\section*{Dose-controlled saturation of charging in an irradiated film}

An electron beam leaves charge in an insulating film and, by depositing energy, gives the same film a conductivity through which that charge drains. I derive the resulting field, show that it is fixed by the accumulated dose when the injected current and the dose rate keep a constant ratio, and evaluate it for a model resist at $5$~keV.

\subsection*{Conventions and premises}

I use SI units, with $e>0$ the elementary charge. The film occupies $0<z<L$, with vacuum at $z<0$ and a grounded conductor at $z>L$. The symbol $F$ denotes the $z$ component of the electric field. Current densities are conventional and count as positive along $+z$, from the free surface towards the conductor. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute one, and $\rho$ is the mass density.

The absorbed dose rate $G(t)\ge 0$ is the power absorbed per unit mass, in Gy/s, where $1~\mathrm{Gy}=1~\mathrm{J/kg}$. I take it to be piecewise continuous. The accumulated dose is
\begin{equation}
Q(t)=\int_0^t G(t')\,dt' .
\label{eq:dose}
\end{equation}

My premises are the following.
\begin{itemize}
\item[(P1)] The film and the irradiation are laterally uniform, and $\varepsilon$, $\rho$ and $L$ are constants. The field is electrostatic and vanishes in the vacuum, so all the countercharge lies on the conductor.
\item[(P2)] Fast electrons, whether incident, backscattered or emitted, carry a prescribed current density $j_f(z,t)$ that does not depend on $F$. Thermalised carriers carry the ohmic current density $\sigma F$, without diffusion. They pass freely into the conductor and do not escape into the vacuum.
\item[(P3)] The fast electrons leave their net charge in a surface layer, which I treat as a sheet at $z=0$. Below the sheet both $j_f$ and $G$ are independent of $z$.
\item[(P4)] The conductivity is proportional to the dose rate at the same instant,
\begin{equation}
\sigma(t)=B\,G(t),
\label{eq:ric}
\end{equation}
with a constant $B>0$ that is independent of field, dose and temperature. There is thus no dark conduction and no delay in the response.
\item[(P5)] The film is uncharged at $t=0$.
\end{itemize}

\subsection*{The field equation}

I take a box of unit cross-section with its upper face in the vacuum just above the surface and its lower face at a depth $z$ inside the film. Let $q(z,t)$ be the charge it contains, apart from the polarisation charge that $\varepsilon$ accounts for. By (P1) no electric flux crosses the upper face or the sides, so Gauss's law gives
\begin{equation}
\varepsilon F(z,t)=q(z,t).
\label{eq:gauss}
\end{equation}
By (P2) the current entering the upper face is $j_f(0^-,t)$, and the current leaving the lower face is $j_f(z,t)+\sigma F$. Conservation of charge therefore reads
\begin{equation}
\frac{\partial q}{\partial t}=J-\sigma F,
\qquad
J\equiv j_f(0^-,t)-j_f(z,t).
\label{eq:balance}
\end{equation}
This defines the injected current density $J$ as the net rate, per unit area, at which the fast electrons leave charge in the box. An electron that crosses both faces contributes equally to the two terms and drops out of $J$. The sign of $J$ is positive when more electrons are ejected from the sheet than are stopped in it.

Differentiating \eqref{eq:gauss} in time and inserting \eqref{eq:balance}, I obtain
\begin{equation}
\varepsilon\,\frac{\partial F}{\partial t}+\sigma F=J .
\label{eq:field}
\end{equation}
By (P3) and (P4), neither $J$ nor $\sigma$ depends on $z$, and by (P5) every depth starts from $F=0$. Each depth thus obeys the same linear equation with the same initial value, and the field is uniform. Equation \eqref{eq:gauss} then shows that $q$ is independent of $z$: the interior stays neutral and the stored charge sits in the sheet. The potential of the surface relative to ground is
\begin{equation}
V=\int_0^L F\,dz=FL .
\label{eq:potential}
\end{equation}

\subsection*{Integration}

I insert \eqref{eq:ric} into \eqref{eq:field}, divide by $\varepsilon$ and use $G=dQ/dt$:
\begin{equation}
\frac{dF}{dt}+\frac{1}{Q_0}\frac{dQ}{dt}\,F=\frac{J}{\varepsilon},
\qquad
Q_0\equiv\frac{\varepsilon}{B}.
\label{eq:ode}
\end{equation}
The constant $Q_0$ has the dimension of a dose. The coefficient of $F$ is the time derivative of $Q/Q_0$, so $\exp(Q/Q_0)$ is an integrating factor:
\begin{equation}
\frac{d}{dt}\left[F\exp\left(\frac{Q}{Q_0}\right)\right]
=\frac{J}{\varepsilon}\exp\left(\frac{Q}{Q_0}\right).
\end{equation}
Integrating from $0$ to $t$ with $F(0)=0$ and dividing by the factor gives
\begin{equation}
F(t)=\frac{1}{\varepsilon}\int_0^t J(t')
\exp\left[-\frac{Q(t)-Q(t')}{Q_0}\right]dt' .
\label{eq:memory}
\end{equation}
The charge $J\,dt'$ injected at time $t'$ therefore survives with a weight set by the dose that the film has absorbed since then.

I now add the last premise.
\begin{itemize}
\item[(P6)] The injected current and the dose rate keep a fixed ratio, $J(t)=\kappa\,G(t)$, with a constant $\kappa\neq0$.
\end{itemize}
The integrand of \eqref{eq:memory} becomes a total derivative, because
\begin{equation}
G(t')\exp\left[\frac{Q(t')}{Q_0}\right]
=Q_0\,\frac{d}{dt'}\exp\left[\frac{Q(t')}{Q_0}\right].
\end{equation}
With $Q(0)=0$ and $Q_0/\varepsilon=1/B$, the integral gives
\begin{equation}
F=\frac{\kappa Q_0}{\varepsilon}\exp\left(-\frac{Q}{Q_0}\right)
\left[\exp\left(\frac{Q}{Q_0}\right)-1\right]
=\frac{\kappa}{B}\left[1-\exp\left(-\frac{Q}{Q_0}\right)\right].
\label{eq:general}
\end{equation}
For constant $J$ and constant $G>0$ I have $\kappa=J/G$ and $Q=Gt$, and the result is
\begin{equation}
\boxed{\;F=\frac{J}{BG}\left[1-\exp\left(-\frac{BQ}{\varepsilon}\right)\right]\;}
\label{eq:result}
\end{equation}

Time enters \eqref{eq:general} through $Q$ and in no other way. Multiplying $J$ and $G$ by a common factor and dividing the exposure time by that factor leaves both $\kappa$ and $Q$ unchanged, and hence the field. Since I never divided by $G$ in reaching \eqref{eq:general}, it also covers exposures with pauses. During a pause both $J$ and $\sigma$ vanish, and \eqref{eq:field} holds the field constant. Under (P1)--(P6), one pass and many passes of the same total dose leave the same field.

\subsection*{Initial rise and saturation}

For $Q\ll Q_0$ I expand the exponential in \eqref{eq:general}:
\begin{equation}
F=\frac{\kappa Q}{\varepsilon}
\left[1-\frac{Q}{2Q_0}+O\!\left(\frac{Q^2}{Q_0^2}\right)\right].
\end{equation}
By (P6), $\kappa Q=\int_0^t J\,dt'$ is the injected charge per unit area, so the leading term is the field of a film that keeps all of it. At any dose, the fraction of the injected charge still stored is
\begin{equation}
s=\frac{\varepsilon F}{\kappa Q}=\frac{1-\exp(-x)}{x},
\qquad x\equiv\frac{Q}{Q_0}.
\label{eq:stored}
\end{equation}
For $Q\gg Q_0$ the field approaches the saturation value
\begin{equation}
F_s=\frac{\kappa}{B}=\frac{J}{BG},
\label{eq:sat}
\end{equation}
at which the conduction current $\sigma F_s$ equals $J$. The magnitude of $F$ rises monotonically towards $|F_s|$ and stays below it. Solving $1-\exp(-x)=p$ shows that a fraction $p$ of saturation is reached at the dose
\begin{equation}
Q_p=-Q_0\ln(1-p).
\label{eq:fraction}
\end{equation}
At a constant dose rate the charging time constant is $\tau=\varepsilon/(BG)=Q_0/G$. A faster exposure thus saturates sooner, but at the same dose and the same field.

\subsection*{The result in beam quantities}

Let $j_b(t)\ge0$ be the magnitude of the incident current density, which is my measure of writing speed, and let $D=\int_0^t j_b\,dt'$ be the exposure dose, an incident charge per unit area. At a fixed beam energy I assume two constants. Each incident electron leaves, on average, a net charge $ye$ in the sheet, where $y$ may have either sign. It also deposits, on average, an energy $S$ per unit depth in the film.

The flux of incident electrons is $j_b/e$. A layer of unit area and thickness $dz$ has mass $\rho\,dz$ and absorbs the power $(j_b/e)S\,dz$. Hence
\begin{equation}
J=y\,j_b,\qquad
G=\frac{S\,j_b}{e\rho},\qquad
Q=\frac{S\,D}{e\rho}.
\label{eq:beam}
\end{equation}
The beam current cancels from the ratio $J/G=ye\rho/S$, so (P6) holds for any waveform $j_b(t)$, provided $y\neq0$. Substituting \eqref{eq:beam} into \eqref{eq:general} gives
\begin{equation}
F=F_s\left[1-\exp\left(-\frac{D}{D_0}\right)\right],
\qquad
F_s=\frac{ye\rho}{BS},
\qquad
D_0=\frac{\varepsilon e\rho}{BS}.
\label{eq:exposure}
\end{equation}
The saturation field is independent of the permittivity, and the characteristic exposure dose $D_0$ is independent of the charge yield. The two are linked by $\varepsilon F_s=yD_0$, and at constant beam current $\tau=D_0/j_b$.

\subsection*{How the independence of speed rests on (P4)}

I relax the three parts of (P4) one at a time, for a single exposure at constant $G$ and fixed $\kappa$. Equation \eqref{eq:field} remains valid, because its derivation did not use the form of $\sigma$. I write $f=F/F_s$, with $F_s=\kappa/B$, and denote the result \eqref{eq:general} by $f_0=1-\exp(-x)$.

\paragraph{Proportionality.}
Let the conductivity be any prompt, positive function $\sigma(G)$, and put $b=\sigma(G)/G$. At constant $G$ the integration goes through with $b$ in place of $B$:
\begin{equation}
F=\frac{\kappa}{b}\left[1-\exp\left(-\frac{bQ}{\varepsilon}\right)\right]
=\frac{\kappa}{\varepsilon}\int_0^Q\exp\left(-\frac{bQ'}{\varepsilon}\right)dQ'.
\end{equation}
At a given $Q>0$ the integral decreases strictly with $b$. Two dose rates that give the same field at the same dose must therefore have the same $b$. Among prompt conductivities, proportionality to $G$ is thus necessary as well as sufficient for independence of speed.

\paragraph{Dark conduction.}
With $\sigma=\sigma_d+BG$ and a constant $\sigma_d>0$, I have $b=B(1+r)$, where $r=\sigma_d/(BG)$. The last equation becomes
\begin{equation}
f=\frac{1-\exp[-(1+r)x]}{1+r}.
\end{equation}
Because $b>B$, this does not exceed $f_0$. Its numerator is at least $f_0$, so $f\ge f_0/(1+r)$. Together with $f_0<1$, these give, throughout the exposure,
\begin{equation}
0\le f_0-f\le\frac{r}{1+r}<r .
\label{eq:dark}
\end{equation}

\paragraph{Delayed response.}
Let the conductivity follow the dose rate with a response time $\tau_r$, according to $\tau_r\,d\sigma/dt+\sigma=BG$ with $\sigma(0)=0$. With $a=\tau_r/\tau$ and $x=t/\tau$, the solution is $\sigma=BG[1-\exp(-x/a)]$, and \eqref{eq:field} becomes
\begin{equation}
\frac{df}{dx}+\left[1-\exp\left(-\frac{x}{a}\right)\right]f=1 .
\end{equation}
An integrating factor expresses $f$ as the integral of a positive function, so $f\ge0$. The equation then gives $df/dx\le1$, whence $f\le x$. Subtracting $df_0/dx+f_0=1$, I find that $\delta=f-f_0$ obeys $d\delta/dx+\delta=f\exp(-x/a)$ with $\delta(0)=0$. Therefore
\begin{equation}
0\le\delta=\int_0^x \exp(u-x)\exp\left(-\frac{u}{a}\right)f(u)\,du
\le\int_0^\infty u\exp\left(-\frac{u}{a}\right)du=a^2 .
\label{eq:delay}
\end{equation}
When the beam stops, $J$ vanishes and the conductivity decays exponentially from its last value $\sigma_1\le BG$. Its remaining time integral is $\sigma_1\tau_r$, so by \eqref{eq:field} the field is multiplied in the end by $\exp(-\sigma_1\tau_r/\varepsilon)$. This factor lies between $1-a$ and $1$, because $\sigma_1\tau_r/\varepsilon\le a$. For $a\le1$ it follows that $f_0-a\le f\le f_0+a^2$, and hence $|f-f_0|\le a$, both during and after the exposure.

\paragraph{Range of speeds.}
For a tolerance $\eta<1$ I require $r\le\eta$ and $a\le\eta$. Using \eqref{eq:beam} and $\tau=D_0/j_b$, these conditions become
\begin{equation}
\frac{\sigma_d D_0}{\eta\,\varepsilon}\le j_b\le\frac{\eta D_0}{\tau_r}.
\label{eq:window}
\end{equation}
Within this range, either departure from (P4), taken separately, changes the field at the end of the exposure by no more than $\eta|F_s|$.

\subsection*{Numerical illustration}

I take a model film standing for a polystyrene resist under a beam of energy $E_0=5$~keV. All its parameters are assumed, so the results belong to the model. I assume a thickness $L=100$~nm, a relative permittivity $\varepsilon_r=2.5$, a density $\rho=1$~g/cm$^3$ and a coefficient $B=10^{-15}$~S\,s\,m$^{-1}$\,Gy$^{-1}$. I also assume a net charge yield $y=0.05$, which makes the surface positive, and that a fraction $\phi=0.1$ of the incident energy is absorbed uniformly in the film. The energy deposited per unit depth is then $S=\phi E_0/L=5$~eV/nm.

Equations \eqref{eq:ode} and \eqref{eq:exposure} give
\begin{equation}
Q_0=22.1~\mathrm{kGy},\qquad
D_0=0.443~\mu\mathrm{C/cm^2},\qquad
F_s=10~\mathrm{MV/m}.
\end{equation}
By \eqref{eq:potential} the surface potential saturates at $1$~V. By \eqref{eq:fraction} a fraction $p=0.9$ of this is reached at an exposure dose of $1.02~\mu\mathrm{C/cm^2}$. The table lists the absorbed dose, the field, the field $yD/\varepsilon$ that the film would have without conduction, and the stored fraction \eqref{eq:stored}.

The field $F$ of \eqref{eq:exposure} is plotted against the exposure dose on logarithmic axes, for the model film at $E_0=5$~keV; under (P1)--(P6) this one curve serves for every writing speed. At small dose it follows the line $yD/\varepsilon$ of a film that keeps all the injected charge, and at large dose it levels off at $F_s=10$~MV/m, where conduction balances injection. The two limits cross at $D_0=0.443~\mu\mathrm{C/cm^2}$.

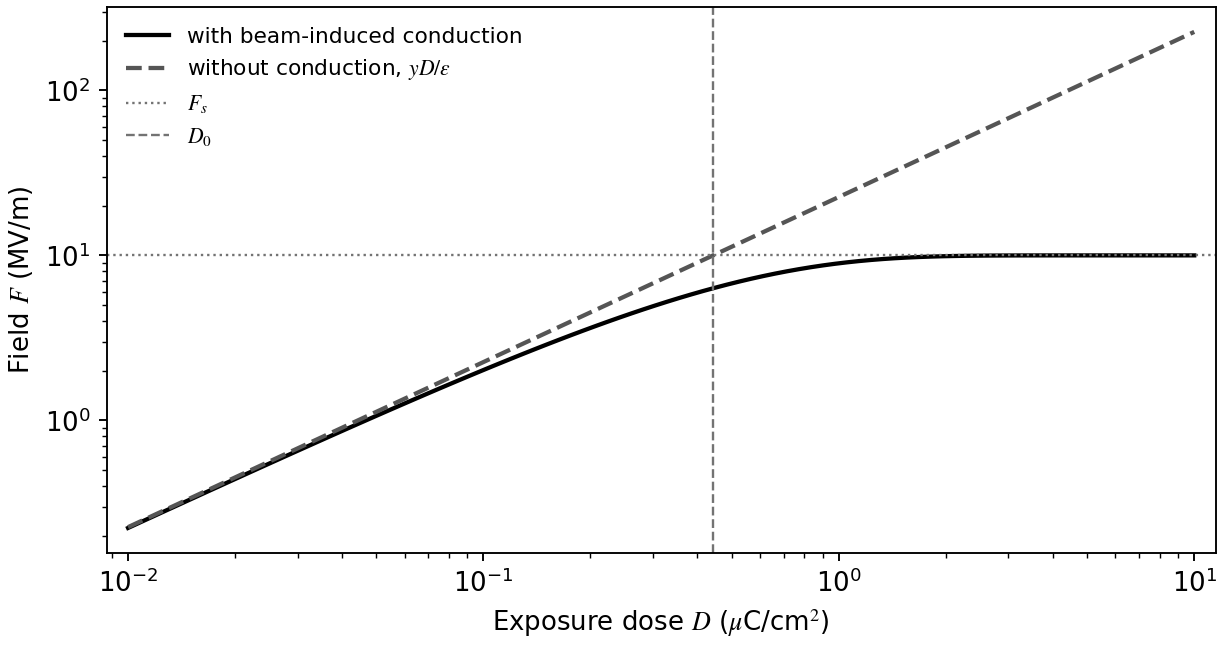

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ ($\mu$C/cm$^2$) & $Q$ (kGy) & $F$ (MV/m) & $yD/\varepsilon$ (MV/m) & $s$ \\
\hline
$0.1$ & $5$ & $2.02$ & $2.26$ & $0.895$ \\
$0.5$ & $25$ & $6.77$ & $11.3$ & $0.599$ \\
$1$ & $50$ & $8.96$ & $22.6$ & $0.396$ \\
$5$ & $250$ & $10.0$ & $113$ & $0.0885$ \\
\hline
\end{tabular}
\end{center}

I now deliver $D=1~\mu\mathrm{C/cm^2}$ at two speeds. At $j_b=1$~mA/cm$^2$ the exposure lasts $1$~ms and the time constant is $\tau=0.443$~ms. At $j_b=1$~A/cm$^2$ it lasts $1~\mu$s and $\tau=0.443~\mu$s. For an assumed dark conductivity $\sigma_d=10^{-14}$~S/m, an assumed response time $\tau_r=1$~ns and a tolerance $\eta=0.01$, the range \eqref{eq:window} extends from $2.00 \times 10^{-8}$ to $4.43$~A/cm$^2$ and contains both speeds. Both exposures have $Q/Q_0=2.26$, so \eqref{eq:result} gives the same field for both, $F=8.96$~MV/m, and the same surface potential, $V=0.896$~V.